# Wafer flexure as a high-pass filter on polishing pressure

**Question.** The front face of a wafer carries a ripple. The pad presses harder on crests than in troughs, but the wafer can bend away from the crests. How much of the pressure difference survives, and how does the mounting change it?

## 1. Premises and conventions

Axis $x$ runs along the ripple; $z$ points from the wafer towards the pad, with $z=0$ at mid-thickness. Primes denote $d/dx$.

- **Wafer.** A (001) silicon plate of thickness $d$, with $x$ along [100]. It is unbounded in the plane, and nothing depends on $y$. The ripple is long, $qd\ll1$, so thin-plate (Kirchhoff) kinematics are used: normals stay straight and normal to the mid-plane.
- **Ripple.** The unloaded, stress-free wafer has a flat back and a front profile $s(x)=h\cos qx$. Here $h$ is the amplitude, so crest to trough is $2h$. Terms of first order in $h$ are kept.
- **Pad.** Flat, linear and local: each extra unit of indentation adds a pressure $k_p>0$.
- **Backing.** Flat, linear and local, with stiffness $k_b\ge0$ per area. For a waxed wafer, $k_b$ lumps wax and block together. A fluid at uniform pressure has $k_b=0$.
- **Loads.** Pressures act along $z$; tangential tractions are left out of the model. The mean pressure $p_0$ acts equally on both faces, and contact is kept everywhere.

Let $w(x)$ be the wafer's displacement towards the pad, measured from the state with no ripple and pressure $p_0$.

## 2. Bending stiffness

Bending gives the strain $\varepsilon_{xx}=-z\,w''$. Since nothing depends on $y$, $\varepsilon_{yy}=0$. In the thin-plate stress-strain law $\sigma_{zz}$ is set to zero:

$$0=C_{12}\varepsilon_{xx}+C_{11}\varepsilon_{zz}\;\Rightarrow\;\varepsilon_{zz}=-\frac{C_{12}}{C_{11}}\varepsilon_{xx}.$$

Insert this into $\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}\varepsilon_{zz}$:

$$\sigma_{xx}=\bar E\,\varepsilon_{xx},\qquad \bar E=C_{11}-\frac{C_{12}^2}{C_{11}}.$$

The moment per unit width is

$$M=\int_{-d/2}^{d/2}\sigma_{xx}\,z\,dz=-D\,w'',\qquad D=\frac{\bar E d^3}{12}.$$

## 3. Force balance

Let $V=\int\sigma_{xz}\,dz$ be the shear force per unit width.

- Multiply $\partial_x\sigma_{xx}+\partial_z\sigma_{xz}=0$ by $z$ and integrate over the thickness. With no tangential traction on the faces, $V=M'$.
- Integrate $\partial_x\sigma_{xz}+\partial_z\sigma_{zz}=0$ over the thickness. With $\sigma_{zz}=-P_{\rm pad}$ on the front and $-P_{\rm back}$ on the back, $V'=P_{\rm pad}-P_{\rm back}$.

Together, with $M=-Dw''$,

$$D\,w''''=P_{\rm back}-P_{\rm pad}.$$

The front face moves into the pad by $w+s$. The flat back moves away from the backing by $w$. Hence

$$P_{\rm pad}=p_0+k_p(w+s),\qquad P_{\rm back}=p_0-k_b w.$$

The mean pressure cancels:

$$D\,w''''+(k_b+k_p)\,w=-k_p h\cos qx.$$

## 4. Solution

Try $w=W\cos qx$. Four derivatives multiply it by $q^4$, so

$$W=-\frac{k_p h}{Dq^4+k_b+k_p}.$$

The minus sign says that the wafer retreats from the pad under a crest.

**Uniqueness.** Solutions of the homogeneous equation are built from $e^{rx}$ with $r^4=-(k_b+k_p)/D$. All four roots have a non-zero real part, so every non-zero combination grows without bound on at least one side. A bounded deflection contains none of them.

The pad-pressure variation is $\delta P=k_p(w+s)=p\cos qx$, with $p=k_p(W+h)$:

$$\boxed{\,p=k_p h\,T(q),\qquad T(q)=\frac{Dq^4+k_b}{Dq^4+k_b+k_p}\,}$$

## 5. Reading the filter

Write $T$ as one minus the fraction of the ripple taken up by flexure:

$$T=1-\frac{k_p}{Dq^4+k_b+k_p}.$$

The denominator grows with $q$, so $T$ rises with $q$: short ripples pass and long ones are attenuated. The limits are

$$T(0)=\frac{k_b}{k_b+k_p},\qquad T(q\to\infty)=1\ \text{(formal limit of the plate formula)}.$$

**Fluid backing, $k_b=0$.** The floor is zero. With wavelength $\lambda=2\pi/q$,

$$T=\frac{1}{1+(\lambda/\lambda_c)^4},\qquad \lambda_c=2\pi\left(\frac{D}{k_p}\right)^{1/4}.$$

At $\lambda_c$ half the ripple is taken up by flexure; for $\lambda>\lambda_c$ more than half is.

**Finite backing stiffness.** $T=\tfrac12$ requires $Dq^4=k_p-k_b$. This has a solution with $q>0$ if and only if $k_b<k_p$. For $k_b\ge k_p$ the transmitted fraction is at least one half at every wavelength, and $\lambda_c$ no longer marks a cutoff.

**Rigid backing, $k_b\to\infty$.** Then $T\to1$ at every $q$, and the filter is gone.

## 6. From pressure to removal

Add Preston's law as a premise: the removal rate is $KvP_{\rm pad}$, with constant coefficient $K$ and the same relative speed $v$ everywhere. Pad and wafer respond elastically without delay. The total removal is small against $d$, so $D$ is held fixed.

The part $Kvp_0$ lowers the whole front face evenly. The varying part changes the profile:

$$\frac{\partial s}{\partial t}=-Kv\,\delta P\;\Rightarrow\;\frac{dh}{dt}=-Kv\,k_pT\,h.$$

The ripple keeps its cosine shape, so $T$ stays constant and

$$h(t)=h(0)\,e^{-t/\tau},\qquad \tau=\frac{1}{Kv\,k_pT}.$$

During $\tau$ the mean stock removed is

$$S=Kvp_0\tau=\frac{p_0}{k_pT}.$$

Both $K$ and $v$ cancel. $S$ is the mean removal needed to reduce the ripple by a factor $e$. For fluid backing,

$$S=\frac{p_0}{k_p}\left[1+\left(\frac{\lambda}{\lambda_c}\right)^4\right].$$

Long ripples are therefore followed by the bending wafer and removed slowly. When the load is taken off, $w$ returns to zero and the remaining $h$ reappears on the free wafer.

## 7. Illustration: wafer waxed to a nearly rigid block

**Wafer.** Thickness $d=$ 775 µm. Compiled values for silicon (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa. They give $\bar E=$ 141 GPa and $D=$ 5.47 N m.

**Assumed model parameters.** Pad stiffness $k_p=$ 40 MPa/mm; lumped stiffness of wax and block $k_b=$ 10000 MPa/mm; mean pressure $p_0=$ 20 kPa.

**Given ripple.** Amplitude $h=$ 50 nm, wavelength $\lambda=$ 40 mm. Then $qd=$ 0.122. The full pressure amplitude without flexure would be $k_ph=$ 2 kPa. This is below $p_0$, so contact is kept.

The same wafer on a fluid backing serves as the comparison. Its half-transmission wavelength is $\lambda_c=$ 21.5 mm, shorter than the given ripple.

| Quantity | Waxed | Fluid backing |
|---|---|---|
| Transmitted fraction $T$ | 0.9960 | 0.0768 |
| Flexure amplitude $\lvert W\rvert$ (nm) | 0.199 | 46.2 |
| Pressure amplitude $p$ (kPa) | 1.99 | 0.154 |
| Mean stock $S$ per factor $e$ (µm) | 0.502 | 6.51 |

Both values of $S$ are below $d/100$, in line with holding $D$ fixed over one such reduction. In this model the wax mount holds the wafer against the pad pressure, so the ripple is removed with 13.0 times less mean stock than on the fluid backing.

The condition $k_b<k_p$ for half transmission, found in section 5, shows when $T$ is plotted against the ripple wavelength for four backing stiffnesses, with $d=$ 775 µm and $k_p=$ 40 MPa/mm held fixed. On the fluid backing $T$ crosses one half at $\lambda_c$ and falls towards zero, and for $k_b=k_p/2$ it crosses at a longer wavelength. For $k_b=k_p$ the curve levels off at one half without crossing it, and for the waxed wafer, with $k_b=$ 10000 MPa/mm, it stays close to one throughout.

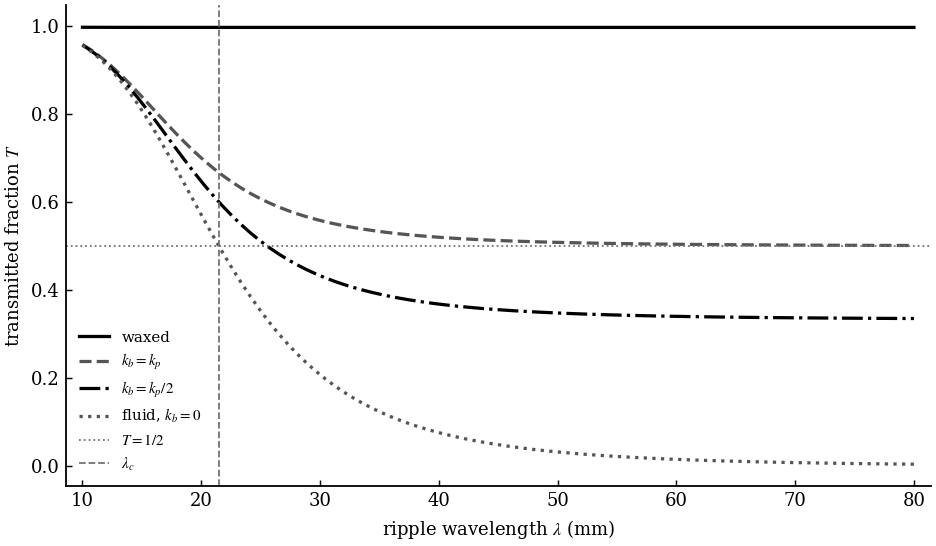

